Dear colleague,

In the model below, the indium fraction under which InGaAs grows on GaAs without forming dots, and the way antimony moves that fraction, follow from a balance of the indium floating on the surface. I derive the threshold first and then its limits and crossovers, with numbers for a model of your layers.

\section*{Premises and threshold}

Amounts are counted in monolayers (ML) of group-III sites. Growth proceeds in steps, each of which delivers from the vapour one nominal monolayer made of an amount $x_0$ of indium and $1-x_0$ of gallium, with $0<x_0\le 1$. The results hold under four premises.
\begin{enumerate}
\item The GaAs surface starts free of indium, the film is laterally uniform until dots appear, and no group-III atom desorbs.
\item Gallium is incorporated in the step in which it arrives.
\item In each step a fraction $r$ of the surface indium, old and new alike, floats up, and the rest is buried. The fraction lies in $0<r<1$ and is independent of the step and of the amount present.
\item Dots appear when the floating amount reaches a fixed value $S_c>0$.
\end{enumerate}

The floating amount after step $n$ then obeys $S_n=r(S_{n-1}+x_0)$ with $S_0=0$. Each delivery is multiplied by $r$ once in its own step and once in every later step, so
\begin{equation}
S_n=x_0\sum_{k=1}^{n}r^k=\frac{x_0\,r\,(1-r^n)}{1-r}.
\label{eq:S}
\end{equation}
The indium buried in step $n$ is
\begin{equation}
b_n=(1-r)(S_{n-1}+x_0)=x_0(1-r^n)=\frac{1-r}{r}\,S_n ,
\label{eq:b}
\end{equation}
and the buried and floating amounts add up to the supply $nx_0$. The crystal has thus gained $n-S_n$ monolayers; the thicknesses I quote are nominal ones, $h=nd$, with $d$ the height of a monolayer.

The amount $S_n$ rises towards $S_\infty=x_0r/(1-r)$ and stays below it at every finite $n$. Dots therefore appear if and only if $S_\infty>S_c$, that is,
\begin{equation}
x_0>x_c=S_c\,\frac{1-r}{r}.
\label{eq:xc}
\end{equation}
Setting $S_n=S_c$ in \eqref{eq:S} and treating $n$ as a real variable gives
\begin{equation}
n_c=\frac{\ln\left[1-S_c(1-r)/(x_0r)\right]}{\ln r}.
\label{eq:nc}
\end{equation}
The first completed step with dots is the smallest integer not below $n_c$. By \eqref{eq:b}, the burial per step at $n=n_c$ equals $x_c$, whatever the supply. The threshold is thus the greatest rate at which a flat surface can dispose of indium, and a larger supply accumulates until dots form.

\section*{Dimensional analysis}

Besides $r$ and $d$, the problem contains the areal density of sites $\sigma$, the critical areal density of floating indium $\Sigma_c$, and the net fluxes $F_{\rm In}$ and $F_{\rm Ga}$ from the vapour. Six quantities built from length and time form four dimensionless groups:
\begin{equation}
r,\qquad x_0=\frac{F_{\rm In}}{F_{\rm In}+F_{\rm Ga}},\qquad S_c=\frac{\Sigma_c}{\sigma},\qquad \sigma d^2 .
\end{equation}
The last is absent from the balance, which counts atoms per unit area. The onset thickness is $h_c=n_cd$ and the onset time is $n_c\sigma/(F_{\rm In}+F_{\rm Ga})$. If you change the growth rate or the temperature at fixed $x_0$, any change in $n_c$ must therefore come through $r$ or $S_c$.

Because the balance is linear in the indium amounts, $x_0$ and $S_c$ enter $n_c$ through the ratio $m=S_c/x_0$, the number of steps needed to deliver the critical amount. Define also a segregation length in monolayers, a load, and a relative excess over threshold:
\begin{equation}
\lambda=\frac{1}{\ln(1/r)},\qquad u=\frac{x_c}{x_0}=\frac{S_c}{S_\infty},\qquad \delta=\frac{x_0}{x_c}-1 .
\end{equation}
Then $r^n=e^{-n/\lambda}$, and \eqref{eq:nc} becomes
\begin{equation}
\frac{n_c}{\lambda}=-\ln(1-u)=\ln\left(1+\frac1\delta\right).
\label{eq:scale}
\end{equation}
All choices of the three parameters fall on this one curve when thickness is measured in units of $\lambda d$ and composition in units of $x_c$.

For the numbers I take the assumed values $r=r_0=0.85$ without antimony, $S_c=1.2$ ML and $d=0.3$ nm, so every number below belongs to this model. They give $\lambda=6.15$, $\lambda d=1.85$ nm and $x_c=0.212$. At a working composition $x_0=0.35$ we have $m=3.43$ and $n_c=5.72$, so that $h_c=1.71$ nm and dots are present after step 6.

\section*{Large and small indium supply}

Far above threshold $u\ll1$, and the logarithm in \eqref{eq:scale} expands to
\begin{equation}
n_c\simeq\lambda\left(u+\frac{u^2}{2}\right),\qquad \lambda u=\frac{S_c}{x_0}\,\frac{1-r}{r\ln(1/r)} .
\label{eq:far}
\end{equation}
The leading term scales as $1/x_0$, and its relative correction is $u/2$. The omitted terms $\lambda u^k/k$, $k\ge3$, are positive, and comparison with a geometric series bounds their sum by $\lambda u^3/[3(1-u)]$. The regime has a lower end: for $u\le1-r$, which is $rx_0\ge S_c$, the first step already produces dots. A $1/x_0$ law extending over several layers thus needs $1-r\ll u\ll1$, and hence $r$ close to one.

Just above threshold $\delta\ll1$. Writing \eqref{eq:scale} as $\ln(1/\delta)+\ln(1+\delta)$ gives
\begin{equation}
n_c\simeq\lambda\left(\ln\frac1\delta+\delta\right),
\label{eq:near}
\end{equation}
which exceeds the full result by less than $\lambda\delta^2/2$. The divergence is logarithmic: as $\delta\to0$, each tenfold reduction of $\delta$ adds $\lambda\ln10=14.2$ layers in the model.

The series of $\ln(1+\delta)$ converges for $\delta<1$, and that of $\ln(1+1/\delta)$ in powers of $1/\delta$ for $\delta>1$. I place the crossover where they meet, at
\begin{equation}
x_0=2x_c,\qquad n_c=\lambda\ln2 .
\end{equation}
There half of the arriving indium is being buried at the onset; in the model this is $x_0=0.424$ and $n_c=4.27$. The two approximations bracket the full result, as the table shows for $r=r_0$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$x_0$ & $\delta$ & Eq.~\eqref{eq:far} & $n_c$ & Eq.~\eqref{eq:near} & $h_c$ (nm)\\
\hline
0.215 & 0.0153 & 9.05 & 25.8 & 25.8 & 7.75\\
0.25 & 0.181 & 7.42 & 11.6 & 11.6 & 3.47\\
0.35 & 0.653 & 4.85 & 5.72 & 6.64 & 1.71\\
0.5 & 1.36 & 3.16 & 3.39 & 6.48 & 1.02\\
0.8 & 2.78 & 1.84 & 1.89 & 10.8 & 0.568\\
\hline
\end{tabular}
\end{center}

Since $u=S_c/S_\infty$, these are also the two regimes of $S_c$. A small critical amount gives $n_c\propto S_c$, and $n_c$ diverges logarithmically as $S_c$ approaches $S_\infty$ from below.

The indium fraction $x_0$ runs in the figure from just above the threshold $x_c=0.212$ to 0.8, and the onset $n_c$ is drawn with its two approximations at fixed $r=0.85$ and $S_c=1.2$ ML. Equation~\eqref{eq:near} lies above the full result and follows its steep rise towards the threshold, while \eqref{eq:far} lies below it and misses the divergence. Beyond the marked crossover $x_0=2x_c$, \eqref{eq:far} closes in on the full curve, whereas \eqref{eq:near} turns upwards and no longer applies.

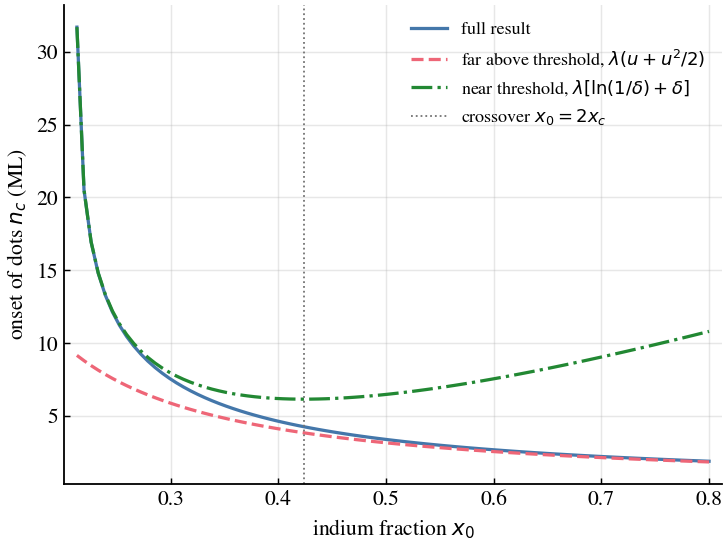

Differentiating \eqref{eq:scale} gives the response to a small change of composition across your wafer:
\begin{equation}
-\frac{\partial\ln n_c}{\partial\ln x_0}=\frac{1}{\delta\,\ln(1+1/\delta)} .
\end{equation}
This factor behaves as $1+1/(2\delta)$ at large $\delta$ and as $1/[\delta\ln(1/\delta)]$ at small $\delta$. It equals 1.65 at $x_0=0.35$ and 15.6 at $x_0=0.215$.

If you stop after $N$ layers, the film is still flat provided $S_N<S_c$, or
\begin{equation}
x_0<x_N=\frac{x_c}{1-e^{-N/\lambda}} .
\label{eq:xN}
\end{equation}
For $N\gg\lambda$ this limit is $x_c(1+e^{-N/\lambda}+\dots)$, and for $N\ll\lambda$ it is $x_c(\lambda/N+1/2+\dots)$. The crossover at $N\sim\lambda$ separates thin films, limited by their total indium dose $Nx_0$, from thick films, limited by their composition. A well of $N=10$ layers has $x_N=0.264$ in the model.

\section*{Strong and weak segregation}

At fixed $m$, condition \eqref{eq:xc} reads
\begin{equation}
r>r_c=\frac{m}{1+m}=\frac{S_c}{S_c+x_0},
\end{equation}
with $r_c=0.774$ at the working composition. Above $r_c$, differentiation of \eqref{eq:scale} with $d\lambda/dr=\lambda^2/r$ and $\partial u/\partial r=-u/[r(1-r)]$ gives
\begin{equation}
\frac{\partial n_c}{\partial r}=-\frac{\lambda}{r}\left[\frac{1}{\delta(1-r)}-n_c\right].
\label{eq:dr}
\end{equation}
The bracket is positive, because $n_c<\lambda/\delta$ and $\lambda<1/(1-r)$. Weaker segregation therefore delays the dots throughout the range in which they form.

For strong segregation put $\epsilon=1-r\ll1$. Then $\lambda=1/\epsilon-1/2+O(\epsilon)$ and $x_c=S_c(\epsilon+\epsilon^2+\dots)$, so the threshold vanishes as the segregation length diverges. With $u=m\epsilon/(1-\epsilon)$ we have $-\ln(1-u)=m\epsilon+(m+m^2/2)\epsilon^2+\dots$, and the product with $\lambda$ is
\begin{equation}
n_c=m\left[1+\frac{(m+1)\epsilon}{2}+O(\epsilon^2)\right].
\label{eq:strong}
\end{equation}
The leading term is the dose rule $n_cx_0=S_c$, in which all the indium floats. Since $m+1=1/(1-r_c)$, the relative correction is $(1-r)/[2(1-r_c)]$, and the crossover out of this regime comes when $1-r$ is comparable with $1-r_c$. At the working point the ratio of the two is 0.664, and \eqref{eq:strong} gives 4.57 against the full value 5.72.

Close to $r_c$ put $\rho=r-r_c$, so that $1-u=\rho/[r(1-r_c)]$. Let $\lambda_c$ be the segregation length at $r_c$ and $L=\ln[r_c(1-r_c)/\rho]$. To first order in $\rho$ we have $\lambda=\lambda_c+\lambda_c^2\rho/r_c$ and $-\ln(1-u)=L+\rho/r_c$, whence
\begin{equation}
n_c=\lambda_cL+\frac{\rho}{r_c}\,\lambda_c(1+\lambda_cL)+O(\rho^2L).
\label{eq:rnear}
\end{equation}
The divergence is again logarithmic, with $\lambda_c=3.91$ at the working composition.

For weak segregation, $r\ll1$, the floating amount saturates at $S_\infty=x_0(r+r^2+\dots)$, of which the first step supplies the fraction $1-r$. The crossover from this immediate saturation to gradual accumulation lies at $\lambda=1$, or $r=1/e$. The threshold $x_c=S_c/r-S_c$ reaches unity at $r=S_c/(1+S_c)$, and at or below that value no composition forms dots. In the model this value is 0.545, above $1/e$, so the whole regime of immediate saturation is free of dots.

\section*{Small and large antimony pressure}

I add three premises for antimony. It covers a steady fraction $\theta$ of the surface without being incorporated or changing $S_c$. Its adsorption rate is proportional to $p(1-\theta)$, with $p$ its partial pressure, and its desorption rate to $\theta$. In each step the indium is spread at random over the surface and floats with probability $r_0$ on bare sites and $r_1<r_0$ on covered ones.

Equating the two rates gives the Langmuir isotherm $\theta=y/(1+y)$, where $y=p/p_{1/2}$ and $p_{1/2}$ is the pressure of half coverage. Averaging over the sites gives
\begin{equation}
r=(1-\theta)r_0+\theta r_1=\frac{r_0+yr_1}{1+y}.
\label{eq:ry}
\end{equation}
Let $x_a=S_c(1-r_0)/r_0$ and $x_b=S_c(1-r_1)/r_1$ be the thresholds of the bare and the covered surface. Inserting \eqref{eq:ry} in \eqref{eq:xc} yields
\begin{equation}
x_c(y)=x_a+(x_b-x_a)\,\frac{y}{y+y_*},\qquad y_*=\frac{r_0}{r_1}.
\label{eq:xy}
\end{equation}
For $y\ll y_*$ the threshold rises by $(x_b-x_a)(y/y_*)(1-y/y_*+\dots)$, linearly in pressure at first. For $y\gg y_*$ it falls short of $x_b$ by $(x_b-x_a)(y_*/y)(1-y_*/y+\dots)$. The crossover $y=y_*$, where half the shift is obtained, lies above the pressure of half coverage because $r_0>r_1$. With an assumed $r_1=0.65$, the threshold moves from $x_a=0.212$ towards $x_b=0.646$, and $y_*=1.31$. By \eqref{eq:xN}, the limit for the well of 10 layers moves from 0.264 towards 0.655.

The two thresholds divide your compositions into three ranges. For $x_0\le x_a$ no dots form at any pressure. For $x_0>x_b$ antimony delays the dots by a bounded amount: at $x_0=0.8$, $n_c$ rises from 1.89 towards 3.83 at full coverage. For $x_a<x_0<x_b$, solving $x_c(y)=x_0$ shows that dots are suppressed at every thickness once
\begin{equation}
y\ge y_c=y_*\,\frac{x_0-x_a}{x_b-x_0}.
\end{equation}
The working composition lies in this range, with $y_c=0.610$ and a corresponding coverage of 0.379. Its approach to suppression runs as follows.

\begin{center}
\begin{tabular}{cccccc}
\hline
$y$ & $r$ & $x_c$ & $\lambda$ & $n_c$ & $h_c$ (nm)\\
\hline
0 & 0.850 & 0.212 & 6.15 & 5.72 & 1.71\\
0.1 & 0.832 & 0.243 & 5.43 & 6.42 & 1.93\\
0.3 & 0.804 & 0.293 & 4.58 & 8.30 & 2.49\\
0.5 & 0.783 & 0.332 & 4.10 & 12.1 & 3.64\\
0.6 & 0.775 & 0.348 & 3.92 & 21.1 & 6.33\\
\hline
\end{tabular}
\end{center}

At low pressure $r\simeq r_0-(r_0-r_1)y$, and \eqref{eq:dr} gives $n_c\simeq 5.72+6.51\,y$. Near suppression, \eqref{eq:rnear} applies with
\begin{equation}
\rho=\frac{(r_0-r_1)(y_c-y)}{(1+y)(1+y_c)} ,
\end{equation}
and its leading term gives 21.0 for the last row. As $y\to y_c$, each tenfold reduction of $y_c-y$ adds $\lambda_c\ln10=9.00$ layers.

These relations let you separate a change of $r$ from a change of $S_c$. At fixed antimony pressure, \eqref{eq:scale} makes $h_c$ a straight line through the origin when plotted against $\ln[x_0/(x_0-x_c)]$, with slope $\ell=\lambda d$. A fit of $x_c$ and $\ell$ to your onset thicknesses then returns both parameters:
\begin{equation}
r=e^{-d/\ell},\qquad S_c=\frac{x_c}{e^{d/\ell}-1}.
\end{equation}
If antimony raised the threshold by increasing $S_c$ at fixed $r$, the slope would stay constant. If it acts by reducing segregation, as assumed here, the slope falls while the combination $x_c/(e^{d/\ell}-1)$ stays constant; in the model $\ell$ falls from 1.85 nm on the bare surface towards 0.696 nm at full coverage.